\section*{Sputtering yield of a low-energy linear collision cascade}

\textbf{Conventions.} An ion of mass $M_1$ and kinetic energy $E$ enters a target along the inward surface normal. The target is a random arrangement of atoms of mass $M_2$ with number density $N$. The yield $Y$ is the mean number of target atoms emitted per ion. The following premises hold throughout.
\begin{itemize}
\item Moving atoms collide elastically, in pairs, with target atoms at rest. Collisions between two moving atoms are left out, so the cascade is linear.
\item No energy goes to electrons or to bulk binding.
\item A collision that transfers energy $T$ has the differential cross section
\begin{equation}
d\sigma = C\,\frac{dT}{T},\qquad 0<T<T_{\max}, \label{eq:sigma}
\end{equation}
with the same constant area $C$ for ion--atom and atom--atom collisions. The model is assumed to apply to ion energies up to 1 keV.
\end{itemize}
The digamma function is $\psi(s)=\Gamma'(s)/\Gamma(s)$, and $\gamma_E=-\psi(1)$ is Euler's constant.

\subsection*{Problem 1: Energy transfer and stopping}
(a) Find $T_{\max}$ for the ion. (b) Find its stopping cross section $S(E)=\int T\,d\sigma$.

\textbf{Solution.} (a) Let $v$ be the speed of the ion. The centre of mass moves with speed $v_{\mathrm c}=M_1v/(M_1+M_2)$. In the centre-of-mass frame the target atom has speed $v_{\mathrm c}$ before the collision, and an elastic collision leaves this speed unchanged. Its laboratory velocity afterwards is the sum of two vectors of length $v_{\mathrm c}$, so its laboratory speed is at most twice $v_{\mathrm c}$. Hence
\begin{equation}
T_{\max}=\tfrac12 M_2(2v_{\mathrm c})^2=gE,\qquad g=\frac{4M_1M_2}{(M_1+M_2)^2}. \label{eq:g}
\end{equation}
For two target atoms the masses are equal, so $g=1$ and $T_{\max}$ is the full energy of the moving atom.

(b) The factor $T$ cancels the denominator in \eqref{eq:sigma}:
\begin{equation}
S(E)=\int_0^{gE}T\,\frac{C\,dT}{T}=C\,g\,E. \label{eq:S}
\end{equation}

\subsection*{Problem 2: An equation for the track length}
A target atom starts with energy $E$ in an infinite medium. Let $\varphi(E,E_0)\,dE_0$ be the mean total path length that all atoms of its cascade travel while their energy lies between $E_0$ and $E_0+dE_0$. Derive an equation for $\varphi$ and bring it to dimensionless form.

\textbf{Solution.} Follow the first atom over a short path $\delta x$. This path contributes $\delta(E-E_0)\,\delta x$. With probability $N\,\delta x\,d\sigma$ a collision replaces the atom by two atoms of energies $E-T$ and $T$, and each starts its own cascade. Otherwise the atom continues with energy $E$. Equating $\varphi(E,E_0)$ to the sum of these contributions and dividing by $\delta x$ gives
\begin{equation}
N C\int_0^{E}\frac{dT}{T}\,\bigl[\varphi(E,E_0)-\varphi(E-T,E_0)-\varphi(T,E_0)\bigr]=\delta(E-E_0). \label{eq:back}
\end{equation}
Set $u=E/E_0$, $T=xE$ and
\begin{equation}
\varphi(E,E_0)=\frac{f(u)}{N C E_0}. \label{eq:scale}
\end{equation}
Since $\delta(E-E_0)=\delta(u-1)/E_0$, equation \eqref{eq:back} becomes
\begin{equation}
\int_0^1\frac{dx}{x}\,\bigl[f(u)-f(u(1-x))-f(ux)\bigr]=\delta(u-1), \label{eq:f}
\end{equation}
with $f(u)=0$ for $u<1$, because no atom of the cascade has more energy than the first one had.

\subsection*{Problem 3: The track length far below the starting energy}
Find $\varphi(E,E_0)$ for $E_0\ll E$.

\textbf{Solution.} Define $M(s)=\int_0^\infty f(u)\,u^{-s-1}du$ for $\mathrm{Re}\,s>1$. The substitution $w=ux$ shows that $f(ux)$ has the transform $x^sM(s)$. The transform of \eqref{eq:f} is therefore
\begin{equation}
M(s)\int_0^1\frac{1-(1-x)^s-x^s}{x}\,dx=1. \label{eq:M}
\end{equation}
The first two terms of the integrand give $\psi(s+1)+\gamma_E$, and the last gives $-1/s$. With $\psi(s+1)=\psi(s)+1/s$ this yields
\begin{equation}
M(s)=\frac{1}{\psi(s)+\gamma_E}. \label{eq:Ms}
\end{equation}
The poles of $M$ are the zeros of
\begin{equation}
\psi(s)+\gamma_E=\sum_{k=0}^{\infty}\left(\frac1{k+1}-\frac1{k+s}\right). \label{eq:series}
\end{equation}
The imaginary part of this series is $\mathrm{Im}(s)\sum_k|k+s|^{-2}$, which vanishes for real $s$ alone. For real $s>0$ the series increases steadily and is zero at $s=1$. Thus $s=1$ is the single pole with $\mathrm{Re}\,s>0$. Its residue is $1/\psi'(1)$, where $\psi'(1)=\sum_{n\ge1}n^{-2}=\pi^2/6$.

In the inverse transform $f(u)=(2\pi i)^{-1}\int M(s)\,u^s\,ds$, move the contour from the right of $s=1$ to $\mathrm{Re}\,s=b$ with $0<b<1$. The pole contributes $6u/\pi^2$. On the new contour $M'(s)$ falls off as $1/(s\ln^2 s)$, so an integration by parts bounds the remainder by a constant times $u^b/\ln u$. This is small compared with $u$ as $u\to\infty$. Equation \eqref{eq:scale} then gives
\begin{equation}
\varphi(E,E_0)=\frac{6}{\pi^2}\,\frac{E}{N C E_0^2},\qquad E_0\ll E. \label{eq:phi}
\end{equation}

\subsection*{Problem 4: The coefficient from energy conservation}
Write $\varphi=\kappa E/(NCE_0^2)$ and obtain $\kappa$ without using the transform.

\textbf{Solution.} In the end all energy is carried by atoms with energies below $E_0$. An atom of energy $E'>E_0$ that transfers $T$ brings the energy $T$ below this level if $T<E_0$, and the energy $E'-T$ if $E'-T<E_0$. Per unit path it delivers
\begin{equation}
N C\left[\int_0^{E_0}dT+\int_{E'-E_0}^{E'}\frac{E'-T}{T}\,dT\right]=N C\,E'\ln\frac{E'}{E'-E_0}. \label{eq:deliver}
\end{equation}
Multiply by the track length $\kappa E\,dE'/(NCE'^2)$, integrate over $E'$, and set $w=E_0/E'$. Energies $E'$ comparable with $E$ contribute an energy of order $E_0$, so for $E_0\ll E$ the integral may run to infinity. The delivered energy must equal $E$:
\begin{equation}
E=\kappa E\int_0^1\frac{-\ln(1-w)}{w}\,dw=\kappa E\sum_{n=1}^{\infty}\frac1{n^2}=\kappa E\,\frac{\pi^2}{6}. \label{eq:kappa}
\end{equation}
Hence $\kappa=6/\pi^2$, in agreement with \eqref{eq:phi}.

\subsection*{Problem 5: Escape through the surface}
Let $F(x)\,dx$ be the mean energy that one ion deposits between depths $x$ and $x+dx$, with $\int F\,dx=E$. Use these further premises.
\begin{itemize}
\item For $E_0\ll E$ the track length per unit depth is given by \eqref{eq:phi} with $E$ replaced by $F(x)$, and the directions of motion are isotropic.
\item The surface is the plane $x=0$ in an infinite medium.
\item An atom that crosses this plane outward at angle $\theta$ to the normal counts as emitted if $E_0\cos^2\theta>U$, where $U$ is the surface binding energy (planar barrier).
\end{itemize}
Express $Y$ through $F(0)$.

\textbf{Solution.} An atom that crosses a layer of thickness $dx$ at angle $\theta$ travels the path $dx/\cos\theta$ in it. The number of crossings is therefore the track length per unit depth times $\cos\theta$. The outward crossings per ion, per energy and solid angle, are
\begin{equation}
J(E_0,\theta)=\frac{6}{\pi^2}\,\frac{F(0)}{N C E_0^2}\,\frac{\cos\theta}{4\pi}. \label{eq:J}
\end{equation}
With $\mu=\cos\theta$ and $d\Omega=2\pi\,d\mu$, the escape condition is $\mu>\sqrt{U/E_0}$. The angular integral is
\begin{equation}
\int_{\sqrt{U/E_0}}^{1}\mu\,d\mu=\frac12\left(1-\frac{U}{E_0}\right). \label{eq:angle}
\end{equation}
If the spectrum is cut off at an energy $E_m$, the energy integral becomes
\begin{equation}
\int_U^{E_m}\frac{dE_0}{2E_0^2}\left(1-\frac{U}{E_0}\right)=\frac{1}{4U}\left(1-\frac{U}{E_m}\right)^2. \label{eq:cut}
\end{equation}
The largest recoil energy is $gE$, so $E_m=gE$. Well above threshold, $U\ll gE$, the bracket tends to 1. Collecting the factors $6/\pi^2$, $2\pi/(4\pi)=1/2$ and $1/(4U)$ gives
\begin{equation}
Y=\frac{3}{4\pi^2}\,\frac{F(0)}{N C U}. \label{eq:YF}
\end{equation}

\subsection*{Problem 6: The yield formula}
(a) Show that $F(0)=A\,N\,S(E)$, where $A$ depends on $M_2/M_1$ alone. (b) Find $Y$.

\textbf{Solution.} (a) The cross section \eqref{eq:sigma} depends on energy through the ratio $dT/T$, and its upper limit is a fixed fraction of the energy of the moving atom. In an elastic collision the scattering angles follow from the mass ratio and the transferred fraction of the moving atom's energy. Multiplying all energies by a common factor thus leaves the paths statistically unchanged, and $F$ is proportional to $E$. The single length available is $1/(NC)$. Therefore
\begin{equation}
F(x)=E\,N C\;h\!\left(N C x,\frac{M_2}{M_1}\right), \label{eq:h}
\end{equation}
with a dimensionless profile $h$, taken to be finite at $x=0$. Division by $NS(E)=NCgE$ from \eqref{eq:S} gives
\begin{equation}
A=\frac{F(0)}{N S(E)}=\frac{h(0,M_2/M_1)}{g}. \label{eq:A}
\end{equation}
By \eqref{eq:g}, $g$ is itself a function of $M_2/M_1$, so the same is true of $A$.

(b) Insert $F(0)=A\,NCgE$ into \eqref{eq:YF}. The product $NC$ cancels:
\begin{equation}
\boxed{\,Y=\frac{3}{4\pi^2}\,A\,\frac{4M_1M_2}{(M_1+M_2)^2}\,\frac{E}{U}\,} \label{eq:Y}
\end{equation}
The yield is proportional to the ion energy and inversely proportional to the surface binding energy. It depends on neither the density $N$ nor the area $C$.

\subsection*{Problem 7: Neon ions on an aluminium-like target}
Ne$^+$ ions of 500 eV strike a model metal target at normal incidence. The masses are 20.18 amu for the ion and 26.98 amu, the mass of Al, for the target atoms. Assume $A=$ 0.2 and $U=$ 3.5 eV. The ion current density is 1 mA/cm$^2$, carried by singly charged ions. Find (a) the yield, (b) the effect of a cut-off at $gE$, (c) the ion energy spent per emitted atom, and (d) the rate of removal.

\textbf{Solution.} (a) The mass ratio is $M_2/M_1=$ 1.34, and the transfer factor is $g=$ 0.979. The largest energy transfer is $gE=$ 490 eV. The ion energy lies within the assumed range of the model, and $U$ is less than one hundredth of $gE$, so \eqref{eq:Y} applies:
\begin{equation}
Y=\frac{3}{4\pi^2}\,A\,g\,\frac{E}{U}=2.13\ \text{atoms per ion}. \label{eq:num}
\end{equation}

(b) By \eqref{eq:cut} the cut-off multiplies the yield by $(1-U/gE)^2=$ 0.986. The yield becomes 2.10 atoms per ion, a reduction of 1.4 per cent.

The yield rises steeply with the cut-off energy $E_m$ and then levels off, reaching half its full value at $E_m=$ 3.41 $U$. The curve is the factor $(1-U/E_m)^2$ from \eqref{eq:cut}, plotted against $E_m/U$, and the vertical line marks $E_m=gE$ for $E=$ 500 eV and $U=$ 3.5 eV. The line lies on the flat part of the curve, so the cut-off matters little here.

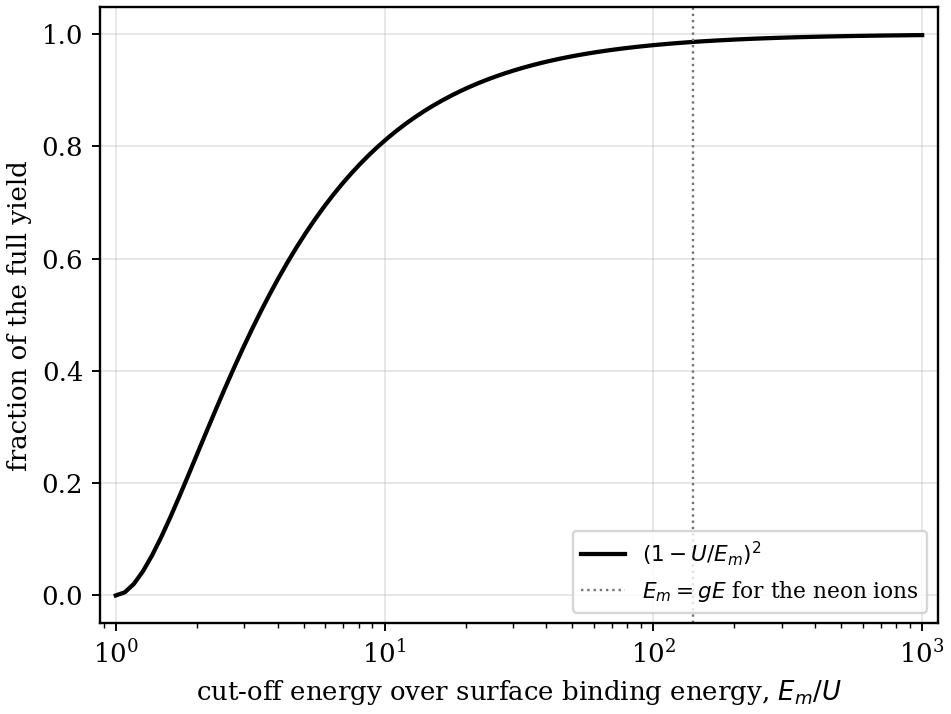

(c) The energy spent per emitted atom is
\begin{equation}
\frac{E}{Y}=\frac{4\pi^2U}{3Ag}. \label{eq:cost}
\end{equation}
Its value is 235 eV. It does not depend on $E$, because $Y$ is proportional to $E$.

(d) The ion flux is the current density divided by the elementary charge, 6.24 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. Multiplication by the yield from (a) gives a removal rate of 1.33 × 10¹⁶ atoms cm$^{-2}$\,s$^{-1}$.

These values belong to the model target, since $A$ and $U$ are assumed. For small changes of the two parameters, \eqref{eq:Y} gives $\delta Y/Y=\delta A/A-\delta U/U$. A relative error in $A$ therefore enters the yield with the same sign, and one in $U$ with the opposite sign.